# Leading errors of the frequency and period methods of film weighing

## Statement

A bare quartz plate has the fundamental thickness-shear frequency $f_q$ and the areal mass $m_q$. A uniform film of areal mass $m$ on one face lowers the frequency to $f$. Define

$$e=\frac{f_q-f}{f_q},\qquad M=\frac{m}{m_q},\qquad Z=\frac{\rho_q v_q}{\rho_f v_f},$$

where $\rho$ is the density, $v$ the shear-wave speed, and the indices $q$ and $f$ on material quantities denote quartz and film. Thus $Z$ is the acoustic impedance of quartz divided by that of the film. Two readings of the mass follow from the same frequency:

- frequency method: $M_F=e$, linear in the frequency shift;
- period method: $M_P=\dfrac{1/f-1/f_q}{1/f_q}=\dfrac{e}{1-e}$, linear in the period shift.

For fixed $Z>0$ and $e\to0$, the true mass satisfies

$$\boxed{\;\frac{M}{M_P}=1+\frac{(1-Z^2)(\pi e)^2}{3}+O(e^4)\;}$$

With the relative error of a reading defined as reading divided by true mass, minus one,

$$\delta_P=-\frac{(1-Z^2)(\pi e)^2}{3}+O(e^4),\qquad
\delta_F=-e-\frac{(1-Z^2)(\pi e)^2}{3}+O(e^3).$$

The frequency method is low by the relative amount $e$ in leading order. The error of the period method starts at second order and vanishes identically for $Z=1$.

The premises are linear, lossless elasticity, one-dimensional shear motion, uniform layers, a perfect bond, and stress-free outer faces. Piezoelectric coupling is omitted. The shift $e$ is counted from the bare plate, and $0<e<1/2$.

## Model with two amplitudes

The model has one standing wave in each layer, hence two unknown amplitudes $A$ and $B$. Let quartz occupy $0<x<t_q$ and the film $t_q<x<t_q+t_f$. At angular frequency $\omega=2\pi f$, the solutions of the wave equation with stress-free outer faces are

$$u_q=A\cos\frac{\omega x}{v_q},\qquad
u_f=B\cos\frac{\omega(t_q+t_f-x)}{v_f}.$$

Write $\alpha=\omega t_q/v_q$ and $\beta=\omega t_f/v_f$ for the phases across the layers. The shear stress is $\rho v^2\,\partial u/\partial x$. Continuity of displacement and stress at $x=t_q$, with the stress equation divided by $-\omega\rho_f v_f$, gives

$$\begin{pmatrix}\cos\alpha&-\cos\beta\\ Z\sin\alpha&\sin\beta\end{pmatrix}
\begin{pmatrix}A\\B\end{pmatrix}=0.$$

A nonzero motion requires a vanishing determinant:

$$\cos\alpha\sin\beta+Z\sin\alpha\cos\beta=0. \tag{1}$$

Without a film $\beta=0$, so $\sin\alpha=0$. The fundamental has $\alpha=\pi$, which gives $f_q=v_q/(2t_q)$. With the film, therefore, $\alpha=\pi f/f_q=\pi(1-e)$. Equation (1) becomes

$$\tan\beta=Z\tan(\pi e),\qquad \beta=\arctan[Z\tan(\pi e)], \tag{2}$$

on the branch that starts at $\beta=0$ for $e=0$.

The phase also fixes the mass. Since $m=\rho_f t_f$ and $m_q=\rho_q t_q=\rho_q v_q/(2f_q)$,

$$\beta=\frac{2\pi f\,m}{\rho_f v_f}=\pi(1-e)ZM. \tag{3}$$

Equations (2) and (3) give the closed form

$$M=\frac{\arctan[Z\tan(\pi e)]}{\pi Z(1-e)}. \tag{4}$$

For $0<e<1/2$ the numerator rises with $e$ and the denominator falls. Each value of $M$ on this branch therefore belongs to one frequency shift.

## Proof of the leading errors

Put $\theta=\pi e$. Division of (4) by $M_P=e/(1-e)$ removes the factor $1-e$:

$$\frac{M}{M_P}=\frac{\arctan(Z\tan\theta)}{Z\theta}. \tag{5}$$

The derivative of the numerator is

$$\frac{d}{d\theta}\arctan(Z\tan\theta)
=\frac{Z}{\cos^2\theta+Z^2\sin^2\theta}
=\frac{Z}{1-(1-Z^2)\sin^2\theta}.$$

The numerator vanishes at $\theta=0$, so integration turns (5) into an average:

$$\frac{M}{M_P}=\frac1\theta\int_0^\theta\frac{d\varphi}{1-(1-Z^2)\sin^2\varphi}. \tag{6}$$

Near $\varphi=0$ the integrand is $1+(1-Z^2)\varphi^2+O(\varphi^4)$. Its average is $1+(1-Z^2)\theta^2/3+O(\theta^4)$, which proves the boxed result. One order further,

$$\frac{M}{M_P}=1+\frac{1-Z^2}{3}\theta^2
+\frac{(1-Z^2)(2-3Z^2)}{15}\theta^4+O(\theta^6). \tag{7}$$

The integral also gives the sign of the error on the whole interval $0<e<1/2$. For $Z<1$ the integrand exceeds 1 when $\varphi>0$, so the period method reads low. For $Z>1$ the integrand is below 1, and the period method reads high.

The two readings obey $M_F=(1-e)M_P$. Their errors are therefore linked by

$$1+\delta_F=(1-e)(1+\delta_P),\qquad
\delta_F=-e+(1-e)\delta_P. \tag{8}$$

Taking the reciprocal of (7) gives $\delta_P$, and (8) then gives the stated expansion of $\delta_F$. The first-order error of the frequency method comes from the factor $1-e$ and does not depend on $Z$.

## Tungsten film model

Take a model tungsten film with the assumed impedance ratio $Z=$ 0.16 and the relative frequency shift $e=$ 0.03. The assumed areal mass of the quartz plate is 75 mg/cm². Equation (4) and the two definitions of the readings give:

| Quantity | Mass divided by $m_q$ | Areal mass in mg/cm² | Relative error in percent |
|---|---:|---:|---:|
| True mass of the model | 0.031017 | 2.3263 | 0 |
| Period method | 0.030928 | 2.3196 | −0.289 |
| Frequency method | 0.030000 | 2.2500 | −3.28 |

Both readings are low. The magnitude of the frequency-method error is 11.4 times that of the period-method error.

The relative error of each reading is plotted against the frequency shift $e$, with the impedance ratio held at $Z=$ 0.16; the vertical line marks the shift used in the table. The period-method curve leaves zero with a horizontal tangent, whereas the frequency-method curve falls from the start and stays lower throughout.

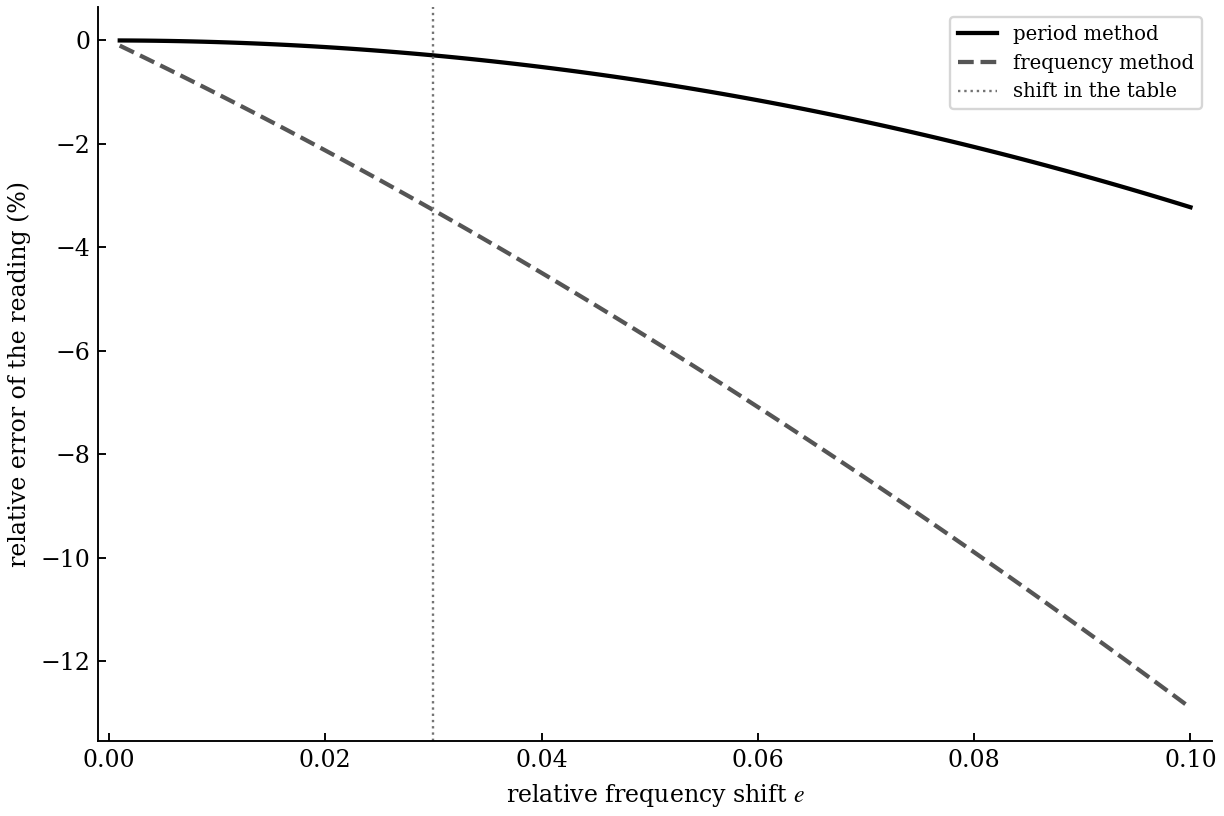

The closed form gives $M/M_P-1=$ 0.002895, while the leading term $(1-Z^2)(\pi e)^2/3$ gives 0.002885. The two differ by less than one percent of the leading term. Multiplying the period reading by $1+(1-Z^2)(\pi e)^2/3$ leaves a relative error of −9.86 × 10⁻⁶.

## Comparison with the general expansion

The order of the remainder can be tested by changing $e$ at fixed $Z$. Define the scaled remainder

$$K(e)=\frac{M/M_P-1-(1-Z^2)(\pi e)^2/3}{(\pi e)^4}.$$

By (7), $K(e)$ tends to $(1-Z^2)(2-3Z^2)/15$ as $e\to0$. For the tungsten model this limit is 0.12493.

| $e$ | $M/M_P-1$ from (5) | Leading term | $K(e)$ |
|---:|---:|---:|---:|
| 0.0150 | 7.219 × 10⁻⁴ | 7.213 × 10⁻⁴ | 0.12504 |
| 0.03 | 0.002895 | 0.002885 | 0.12536 |
| 0.0600 | 0.01170 | 0.01154 | 0.12666 |

As $e$ decreases through the table, $K(e)$ falls towards its limit. The difference between the closed form and the leading term thus has the fourth-order size required by the general statement.

## Two limiting films

**Matched film, $Z=1$.** Equation (1) becomes $\sin(\alpha+\beta)=0$, and the fundamental has $\alpha+\beta=\pi$. With $\alpha=\pi(1-e)$ and $\beta=\pi(1-e)M$,

$$(1-e)(1+M)=1,\qquad M=\frac{e}{1-e}=M_P.$$

The period is then proportional to the total areal mass of plate and film. The period method has no error, and (8) gives $\delta_F=-e$ without higher terms.

**Rigid film, $Z\to0$ at fixed $M$.** By (3), the phase $\beta$ tends to zero, so the film moves with uniform displacement. Equation (4) becomes

$$M=\frac{\tan(\pi e)}{\pi(1-e)},\qquad
\frac{M}{M_P}=\frac{\tan(\pi e)}{\pi e}=1+\frac{(\pi e)^2}{3}+O(e^4).$$

This is a plate loaded by a point mass in the one-dimensional problem. At the same $e$, its excess $M/M_P-1$ is 0.002971. The finite impedance of the tungsten model lowers the leading coefficient from $1/3$ by the fraction $Z^2$, which is 2.56 percent.

## Energy check of the closed form

Multiply the equation of motion in each layer by $u$ and integrate by parts. The terms at the outer faces vanish because the stress is zero there. The terms at the interface cancel because displacement and stress are continuous. Hence

$$\omega^2=\frac{\displaystyle\int\rho v^2\left(\frac{\partial u}{\partial x}\right)^2dx}
{\displaystyle\int\rho u^2\,dx}, \tag{9}$$

with both integrals taken over plate and film.

For the check, choose units with $t_q=\rho_q=v_q=1$, and set $v_f=1$. Then $\rho_f=1/Z$ and $t_f=ZM$. The choice of $v_f$ does not affect the frequency, because (1) and (3) contain the film through $Z$ and $M$ alone. Set $A=1$ and $B=\cos\alpha/\cos\beta$, which makes the displacement continuous.

With $M$ from (4), numerical integration of (9) gives $\omega$, and $e=1-\omega/\pi$ returns 0.030000. This agrees with the shift from which $M$ was calculated. Solving (1) for the frequency at this same $M$ returns $e=$ 0.030000.